\section*{Shape-factor stiffening of a nearly incompressible pad land}

\subsection*{Statement}

A land is the raised strip of a polishing pad between two parallel grooves. Its stiffness in compression is derived here from four premises.

\begin{enumerate}
\item The land has width $w=2a$ and height $h$ and occupies $|x|\le a$, $0\le z\le h$. It is long in the $y$ direction and deforms in plane strain.
\item The material is homogeneous, isotropic and linearly elastic, with shear modulus $G>0$ and bulk modulus $K>0$. The loading is static, body forces are absent, and displacement gradients are small. Displacements are measured from the stress-free state at the temperature considered. Tensile stress counts as positive.
\item The base $z=0$ is bonded to a rigid support. The top $z=h$ is in contact over its whole width with a rigid, flat, frictionless wafer, which is lowered by $\varepsilon h$ with $\varepsilon>0$. The side faces $x=\pm a$ carry no traction.
\item The land is wide and thin, $\delta=2h/w\ll1$, and nearly incompressible, $G\ll K$.
\end{enumerate}

The shape factor, defined as the loaded area divided by the free side area, is $w/2h=1/\delta$. If $F$ is the compressive force per unit length of the land, the apparent modulus is the mean contact pressure divided by the nominal strain,
\begin{equation}
E_a=\frac{F}{w\varepsilon}.
\label{eq:def}
\end{equation}

\textbf{Result.} To leading order in $\delta$ the apparent modulus equals
\begin{equation}
E_0=K\,\Phi(s),\qquad \Phi(s)=1-\frac{\tanh s}{s},\qquad s=\frac{w}{2h}\sqrt{\frac{3G}{K}}.
\label{eq:main}
\end{equation}
The meaning of leading order is that $E_a/K\to\Phi(s)$ as $\delta\to0$ at fixed $s$. Both conditions of premise 4 are met in this limit, because
\begin{equation}
\frac{G}{K}=\frac{s^2\delta^2}{3}.
\label{eq:ratio}
\end{equation}
The two extremes of Eq.~\eqref{eq:main} are
\begin{equation}
E_0\simeq\frac{Gw^2}{4h^2}\quad(s\ll1),\qquad E_0\simeq K\quad(s\gg1).
\label{eq:limits}
\end{equation}
At fixed $s$ the difference between $E_a$ and $E_0$ obeys
\begin{equation}
-K\left[\frac{\delta\tanh^2 s}{\sqrt{20}}+O(\delta^2)\right]\le E_a-E_0\le\frac{24}{5}\,G .
\label{eq:error}
\end{equation}

The proof first reduces the elastic equations for small $\delta$ and solves them, which gives Eqs.~\eqref{eq:main} and \eqref{eq:limits}. Two energy bounds on the unreduced problem then establish Eq.~\eqref{eq:error}.

\subsection*{Field equations}

Let $u$ and $v$ be the displacements along $x$ and $z$. The strains are $e_{xx}=\partial_xu$, $e_{zz}=\partial_zv$ and $2e_{xz}=\partial_zu+\partial_xv$, while $e_{yy}=0$ by premise 1. The dilatation is $\theta=e_{xx}+e_{zz}$. Hooke's law, split into its volumetric and deviatoric parts, reads
\begin{equation}
\sigma_{ij}=-p\,\delta_{ij}+2G\left(e_{ij}-\tfrac13\theta\,\delta_{ij}\right),\qquad p=-K\theta,
\label{eq:hooke}
\end{equation}
where $p$ is the pressure and $\delta_{ij}$ the Kronecker symbol. The divergence of $2e_{ij}$ is the Laplacian of the displacement plus the gradient of $\theta$. Equilibrium, $\partial_j\sigma_{ij}=0$, together with $\theta=-p/K$, therefore gives
\begin{equation}
G\nabla^2u=\left(1+\frac13\frac{G}{K}\right)\partial_xp,\qquad
G\nabla^2v=\left(1+\frac13\frac{G}{K}\right)\partial_zp .
\label{eq:navier}
\end{equation}
The third premise supplies the boundary conditions
\begin{equation}
\begin{aligned}
&u=v=0 &&\text{at } z=0,\\
&v=-\varepsilon h,\quad\sigma_{xz}=0 &&\text{at } z=h,\\
&\sigma_{xx}=\sigma_{xz}=0 &&\text{at } x=\pm a .
\end{aligned}
\label{eq:bc}
\end{equation}

\subsection*{Reduction for a thin land}

The vertical displacement has the scale $\varepsilon h$. If volume were conserved, the area $\varepsilon ha$ displaced from each half of the land would leave through a side of height $h$, so the horizontal displacement has the scale $\varepsilon a$. If no material moved sideways, the pressure would be $\varepsilon K$. Accordingly, put
\begin{equation}
x=aX,\quad z=hZ,\quad u=\varepsilon aU,\quad v=\varepsilon hV,\quad p=\varepsilon KP .
\end{equation}
Subscripts $X$ and $Z$ denote partial derivatives, and a prime denotes the derivative of a function of one variable. With Eq.~\eqref{eq:ratio}, the equilibrium equations and the relation $p=-K\theta$ become
\begin{align}
\frac{s^2}{3}\left(U_{ZZ}+\delta^2U_{XX}\right)&=\left(1+\frac{s^2\delta^2}{9}\right)P_X,\label{eq:sx}\\
\frac{s^2\delta^2}{3}\left(V_{ZZ}+\delta^2V_{XX}\right)&=\left(1+\frac{s^2\delta^2}{9}\right)P_Z,\label{eq:sz}\\
U_X+V_Z&=-P .\label{eq:vol}
\end{align}
The stresses that enter the boundary conditions and the force are
\begin{equation}
\begin{aligned}
\frac{\sigma_{xx}}{\varepsilon K}&=-P+\frac{2s^2\delta^2}{3}\left(U_X+\frac P3\right),\\
\frac{\sigma_{zz}}{\varepsilon K}&=-P+\frac{2s^2\delta^2}{3}\left(V_Z+\frac P3\right),\\
\frac{\sigma_{xz}}{\varepsilon K}&=\frac{s^2\delta}{3}\left(U_Z+\delta^2V_X\right).
\end{aligned}
\label{eq:stress}
\end{equation}

Now drop the terms of relative order $\delta^2$ at fixed $s$. Equation~\eqref{eq:sz} gives $P_Z=0$, so the pressure is a function $P(X)$, uniform through the height. By Eq.~\eqref{eq:stress} both normal stresses equal $-p$. The contact pressure on the wafer is then $p$, and the condition $\sigma_{xx}=0$ on the sides becomes $P(\pm1)=0$. The shear traction on the sides, which carries a factor $\delta$ relative to the normal stresses, is left unconstrained in the reduced problem. The lower bound proved below restores that condition.

Equation~\eqref{eq:sx} reduces to $U_{ZZ}=3P'/s^2$. The bond requires $U=0$ at $Z=0$. On the top $V=-1$ for every $X$, so that $V_X=0$ there and the absence of friction requires $U_Z=0$ at $Z=1$. Two integrations in $Z$ give
\begin{equation}
U=-\frac{P'(X)}{s^2}\,f(Z),\qquad f(Z)=3Z-\tfrac32Z^2,\qquad\int_0^1f\,dZ=1 .
\label{eq:U}
\end{equation}
The outward displacement is thus half a parabola, zero at the bond and largest at the wafer.

Integrate Eq.~\eqref{eq:vol} over the height. The first term gives $-P''/s^2$ by Eq.~\eqref{eq:U}, and the second gives $V(X,1)-V(X,0)=-1$. Hence
\begin{equation}
P-\frac{P''}{s^2}=1,\qquad P(\pm1)=0 .
\label{eq:ode}
\end{equation}
This is a volume balance: the imposed compression on the right is shared between local loss of volume, $P$, and net sideways displacement of material, $-P''/s^2$.

\subsection*{Pressure and apparent modulus}

The general solution of Eq.~\eqref{eq:ode} is the constant 1 plus a combination of $\cosh sX$ and $\sinh sX$. The two edge conditions eliminate the odd term and fix the even one. With the abbreviations
\begin{equation}
C(X)=\frac{\cosh sX}{\cosh s},\qquad S(X)=\frac{\sinh sX}{\cosh s},
\end{equation}
for which $C'=sS$ and $S'=sC$, the reduced solution is
\begin{equation}
P=1-C,\qquad U=\frac{S f}{s},\qquad V=-Z+Cg,\qquad g(Z)=\tfrac12Z(1-Z)(2-Z).
\label{eq:sol}
\end{equation}
Here $V$ follows from Eq.~\eqref{eq:vol}: $V_Z=-P-Cf=-1+C(1-f)$, and $g$ is the integral of $1-f$ that vanishes at $Z=0$. Since $g(1)=0$ as well, $V=-1$ on the top, as required.

Let angle brackets denote the mean over the cross section, $-1\le X\le1$, $0\le Z\le1$. Direct integration gives
\begin{equation}
\begin{gathered}
\langle C\rangle=\frac{\tanh s}{s},\\
\langle C^2\rangle=\frac12\left(\frac{\tanh s}{s}+\frac{1}{\cosh^2s}\right),\qquad
\langle S^2\rangle=\frac12\left(\frac{\tanh s}{s}-\frac{1}{\cosh^2s}\right).
\end{gathered}
\label{eq:means}
\end{equation}
The force is the integral of the contact pressure over the width, $F=w\varepsilon K\langle P\rangle$. Equation~\eqref{eq:def} then yields
\begin{equation}
E_0=K\langle P\rangle=K\left(1-\frac{\tanh s}{s}\right),
\end{equation}
which is Eq.~\eqref{eq:main}. The contact pressure peaks on the centre line, where its ratio to the mean is $(1-1/\cosh s)/\Phi$. Because $\langle C^2\rangle+\langle S^2\rangle=\langle C\rangle$, the means also satisfy
\begin{equation}
\langle P^2\rangle+\langle S^2\rangle=1-\langle C\rangle=\Phi .
\label{eq:split}
\end{equation}

\subsection*{The two extremes}

For small $s$, the series $\tanh s=s-s^3/3+2s^5/15-\dots$ gives $\Phi=s^2/3-2s^4/15+\dots$. Since $Ks^2/3=Gw^2/4h^2$,
\begin{equation}
E_0=\frac{Gw^2}{4h^2}\left[1-\frac25s^2+O(s^4)\right].
\end{equation}
The bulk modulus cancels from the leading term, which is $G$ times the square of the shape factor. The pressure becomes the parabola $P\simeq s^2(1-X^2)/2$.

For large $s$, $\tanh s\to1$ and $E_0\simeq K(1-1/s)\to K$. At a distance $d$ from the nearer side, $P\simeq1-e^{-d/\ell}$, with
\begin{equation}
\ell=\frac{a}{s}=h\sqrt{\frac{K}{3G}} .
\end{equation}
Sideways displacement relieves the pressure in two edge zones of width $\ell$, and the interior is compressed in volume. The parameter $s$ is the half-width measured in units of $\ell$. This proves Eq.~\eqref{eq:limits}.

The stiffening due to the bond is measured against the same land with both faces frictionless. Its strain is uniform, with $e_{zz}=-\varepsilon$, and $\sigma_{xx}=0$ in Eq.~\eqref{eq:hooke} requires $e_{xx}=\varepsilon(K-\tfrac23G)/(K+\tfrac43G)$. Its modulus $-\sigma_{zz}/\varepsilon$ is therefore
\begin{equation}
E_f=\frac{4G\left(K+\tfrac13G\right)}{K+\tfrac43G},
\label{eq:free}
\end{equation}
which tends to $4G$ for $G\ll K$ and is independent of the shape. For small $s$ the bond multiplies the stiffness by $E_0/E_f\simeq w^2/16h^2$.

\subsection*{Upper bound}

The strain energy density belonging to Eq.~\eqref{eq:hooke} is
\begin{equation}
W=\tfrac12K\theta^2+G\left(e_{xx}^2+e_{zz}^2+2e_{xz}^2-\tfrac13\theta^2\right).
\end{equation}
By Clapeyron's theorem, the energy stored in a linearly elastic body in equilibrium is half the work of the surface tractions on the surface displacements. The base does not move, the sides are unloaded and the top carries no shear, so $wh\langle W\rangle=\frac12F\varepsilon h$. For the solution of the unreduced problem this means
\begin{equation}
E_a=\frac{2\langle W\rangle}{\varepsilon^2}.
\label{eq:clap}
\end{equation}

All prescribed tractions are zero. The principle of minimum potential energy then states that this solution has the least $\langle W\rangle$ among all fields that meet the displacement conditions in Eq.~\eqref{eq:bc}. The field \eqref{eq:sol} meets them for every $\delta$. Inserting it gives $E_a\le E_+$, where
\begin{equation}
E_+=\left\langle KP^2+2G\left(U_X^2+V_Z^2-\frac{P^2}{3}\right)+G\left(\frac{U_Z}{\delta}+\delta V_X\right)^2\right\rangle .
\end{equation}
The derivatives are $U_X=Cf$, $V_Z=-1+Cg'$, $U_Z=Sf'/s$ and $V_X=sSg$. The averages over the height are integrals of polynomials:
\begin{equation}
\langle f^2\rangle=\tfrac65,\quad\langle f'^2\rangle=3,\quad\langle g'\rangle=0,\quad
\langle g'^2\rangle=\langle f'g\rangle=\tfrac15,\quad\langle g^2\rangle=\tfrac{2}{105}.
\end{equation}
By Eq.~\eqref{eq:ratio} the leading shear term is $G\langle U_Z^2\rangle/\delta^2=K\langle S^2\rangle$. Added to the volumetric term $K\langle P^2\rangle$, it gives $E_0$ by Eq.~\eqref{eq:split}. Collecting the remaining terms,
\begin{equation}
E_+=E_0+G\left[\frac43+\frac43\langle C\rangle+\frac{32}{15}\langle C^2\rangle+\left(\frac25+\frac{2G}{35K}\right)\langle S^2\rangle\right].
\label{eq:upper}
\end{equation}
For $G\le K$ the coefficient of $\langle S^2\rangle$ is less than $32/15$. Since $\langle C^2\rangle+\langle S^2\rangle=\langle C\rangle\le1$, the bracket is at most $4/3+4/3+32/15=24/5$. This is the right-hand inequality of Eq.~\eqref{eq:error}.

\subsection*{Lower bound}

For a symmetric stress tensor $\tau$ with mean normal stress $\tau_m$ and deviator $\tilde\tau$, the complementary energy density is
\begin{equation}
W^*=\frac{\tau_m^2}{2K}+\frac{\tilde\tau_{ij}\tilde\tau_{ij}}{4G}.
\end{equation}
It is the Legendre transform of the positive definite form $W$, so $W(e)\ge\tau_{ij}e_{ij}-W^*(\tau)$ for any $e$ and $\tau$. Let $e$ be the strain of the unreduced problem. For $\tau$, take a smooth function $Q(X)$ with $Q=Q'=0$ at $X=\pm1$ and set
\begin{equation}
\begin{gathered}
\tau_{xx}=\tau_{yy}=-\varepsilon KQ,\qquad\tau_{xz}=-\varepsilon K\delta\,(1-Z)Q',\\
\tau_{zz}=-\varepsilon K(Q+D),\qquad D=\tfrac12\delta^2(1-Z)^2Q'',
\end{gathered}
\end{equation}
with the other components zero. Differentiation shows that $\partial_j\tau_{ij}=0$. Both tractions vanish on the sides, and the shear vanishes on the top. By the divergence theorem, the integral of $\tau_{ij}e_{ij}$ is then the work of the pressure $\varepsilon KQ$ on the top through the displacement $\varepsilon h$, so that $\langle\tau_{ij}e_{ij}\rangle=\varepsilon^2K\langle Q\rangle$. With Eq.~\eqref{eq:ratio}, the complementary energy is given by
\begin{equation}
\frac{2W^*}{\varepsilon^2K}=\left(Q+\frac D3\right)^2+\frac{D^2}{s^2\delta^2}+\frac{3(1-Z)^2Q'^2}{s^2}.
\end{equation}
Average the inequality over the cross section, use Eq.~\eqref{eq:clap}, and integrate by parts to replace $\langle QQ''\rangle$ by $-\langle Q'^2\rangle$. The outcome is $E_a\ge E_-$, where
\begin{equation}
\frac{E_-}{K}=2\langle Q\rangle-\langle Q^2\rangle-\frac{\langle Q'^2\rangle}{s^2}
+\frac{\delta^2}{9}\langle Q'^2\rangle-\delta^2\left(\frac{1}{20s^2}+\frac{\delta^2}{180}\right)\langle Q''^2\rangle .
\label{eq:lower}
\end{equation}

Write $Q=P+R$, where $R(\pm1)=0$. In the first three terms, the part without $R$ equals $\Phi$ by Eq.~\eqref{eq:split}. The part linear in $R$ is, after an integration by parts, $2\langle R\,(1-P+P''/s^2)\rangle$, which vanishes by Eq.~\eqref{eq:ode}. These three terms therefore sum to $\Phi-\langle R^2\rangle-\langle R'^2\rangle/s^2$.

The function $R$ has to cancel the edge slopes $P'(\pm1)=\mp T$, where $T=s\tanh s$. For any $m>s$ this is achieved by
\begin{equation}
R=\frac{T}{m\tanh m-T}\left(\frac{\cosh mX}{\cosh m}-C\right).
\label{eq:R}
\end{equation}
For large $m$ the prefactor is $T/m+O(m^{-2})$, and the first term in parentheses decays as $e^{-m(1-|X|)}$ from each edge. Equation~\eqref{eq:means}, with $m$ in place of $s$, then gives
\begin{equation}
\langle R^2\rangle=O(m^{-2}),\qquad\langle R'^2\rangle=\frac{T^2}{2m}+O(m^{-2}),\qquad\langle Q''^2\rangle=\frac{T^2m}{2}+O(1),
\end{equation}
while $\langle Q'^2\rangle$ stays bounded. For $m$ of order $1/\delta$, Eq.~\eqref{eq:lower} becomes
\begin{equation}
\frac{E_-}{K}=\Phi-\frac{\tanh^2s}{2}\left(\frac1m+\frac{\delta^2m}{20}\right)+O(\delta^2).
\end{equation}
The parenthesis is least at $m=\sqrt{20}/\delta$, where it equals $2\delta/\sqrt{20}$. This choice gives the left-hand inequality of Eq.~\eqref{eq:error}. After division by $K$, both sides of Eq.~\eqref{eq:error} vanish as $\delta\to0$ at fixed $s$. Hence $E_a/K\to\Phi(s)$, and the proof is complete.

\subsection*{Softening at fixed bulk modulus}

At fixed $K$ and fixed dimensions, $s$ is proportional to $\sqrt G$. Differentiating Eq.~\eqref{eq:main} and using Eqs.~\eqref{eq:means} and \eqref{eq:split} gives the logarithmic sensitivity
\begin{equation}
n=\frac{\partial\ln E_0}{\partial\ln G}=\frac{s\,\Phi'(s)}{2\Phi(s)}=\frac{\langle S^2\rangle}{\langle P^2\rangle+\langle S^2\rangle}.
\label{eq:n}
\end{equation}
Thus $n$ is the fraction of the leading-order energy that is stored in shear, and $0<n<1$. Integrating over $\ln G$ shows that dividing $G$ by a factor greater than 1 divides $E_0$ by a smaller factor, which still exceeds 1.

\subsection*{Numerical illustration: a softened hot land}

Take a model land with the assumed dimensions $w=10$ mm and $h=0.25$ mm, so that $\delta=0.050$. Its assumed moduli when cold are $K=2$ GPa and $G=10$ MPa. In the hot state $G$ is reduced by a factor of 5, with $K$ and the dimensions unchanged. The mean contact pressure on the land is $F/w=30$ kPa in both states. In the table, $E_+$ comes from Eq.~\eqref{eq:upper}, and $E_-$ from Eqs.~\eqref{eq:lower} and \eqref{eq:R} by quadrature with $m=\sqrt{20}/\delta$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Cold & Hot\\
\hline
$G$ (MPa) & 10 & 2\\
$s$ & 2.45 & 1.10\\
Edge-zone width $\ell$ (mm) & 2.04 & 4.56\\
$E_0$ (MPa) & 1196 & 541\\
Lower bound $E_-$ (MPa) & 1175 & 527\\
Upper bound $E_+$ (MPa) & 1220 & 549\\
Small-$s$ form $Gw^2/4h^2$ (MPa) & 4000 & 800\\
Unbonded modulus $E_f$ (MPa) & 39.8 & 7.99\\
Stiffening $E_0/E_f$ & 30.0 & 67.8\\
Shear fraction $n$ & 0.312 & 0.679\\
Peak over mean pressure & 1.39 & 1.47\\
Compression $\varepsilon h=Fh/(wE_0)$ (nm) & 6.27 & 13.9\\
\hline
\end{tabular}
\end{center}

The leading-order shear strain $\varepsilon U_Z/\delta$ is largest at the edges of the base, where it equals $3\varepsilon\tanh s/(s\delta)$. It reaches 0.24\% in the hot land, consistent with premise 2.

The fall of $G$ lowers $E_0$ by a factor of 2.21, and the compression under the given load grows by the same factor. The bounds place the corresponding factor for the unreduced elastic problem between 2.14 and 2.31. The small-$s$ form would give a factor of 5, and it exceeds $E_0$ by a factor of 3.35 in the cold state and 1.48 in the hot state. By Eq.~\eqref{eq:n}, the cold model land stores most of its energy in change of volume, which is governed by the unchanged $K$, whereas the hot land stores most of it in shear. Softening widens the edge zones and raises the ratio of peak to mean pressure, and it leaves the bonded land 68 times as stiff as an unbonded land of the same hot material.

The modulus $E_0$ follows the small-$s$ form at low $G$ and bends over toward $K$ at high $G$, as the figure shows for fixed $K=2$ GPa, $w=10$ mm and $h=0.25$ mm. Both states of the model land lie in the bend, where the slope on the logarithmic axes, which is $n$, falls from 0.679 in the hot state to 0.312 in the cold state. The unbonded modulus $E_f$ stays close to $4G$, so the stiffening $E_0/E_f$ is greatest where the material is softest.

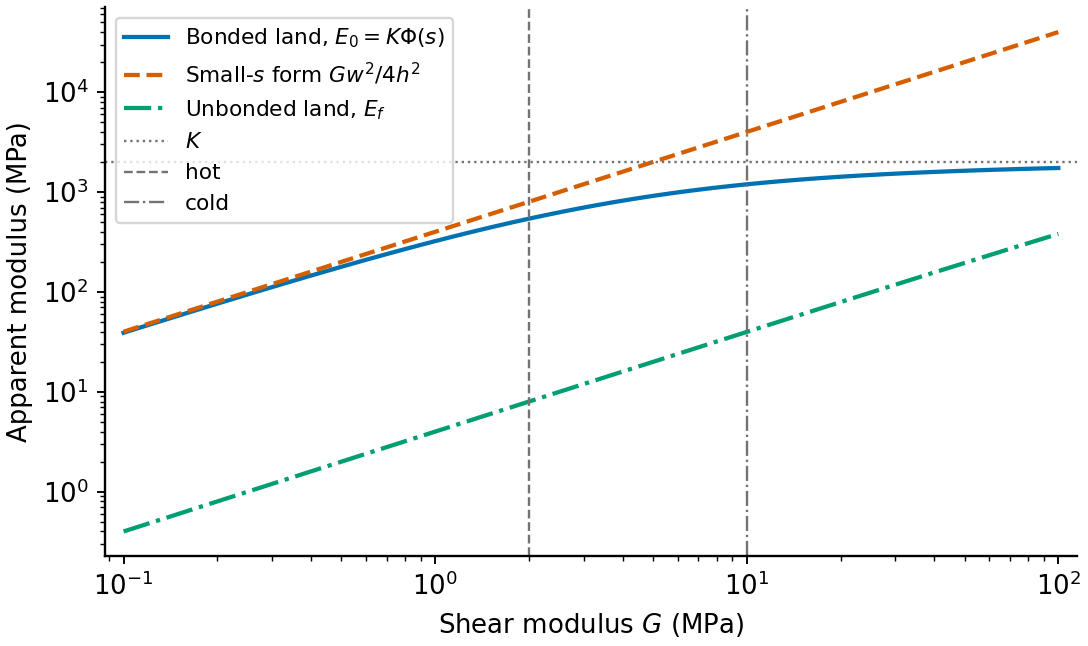

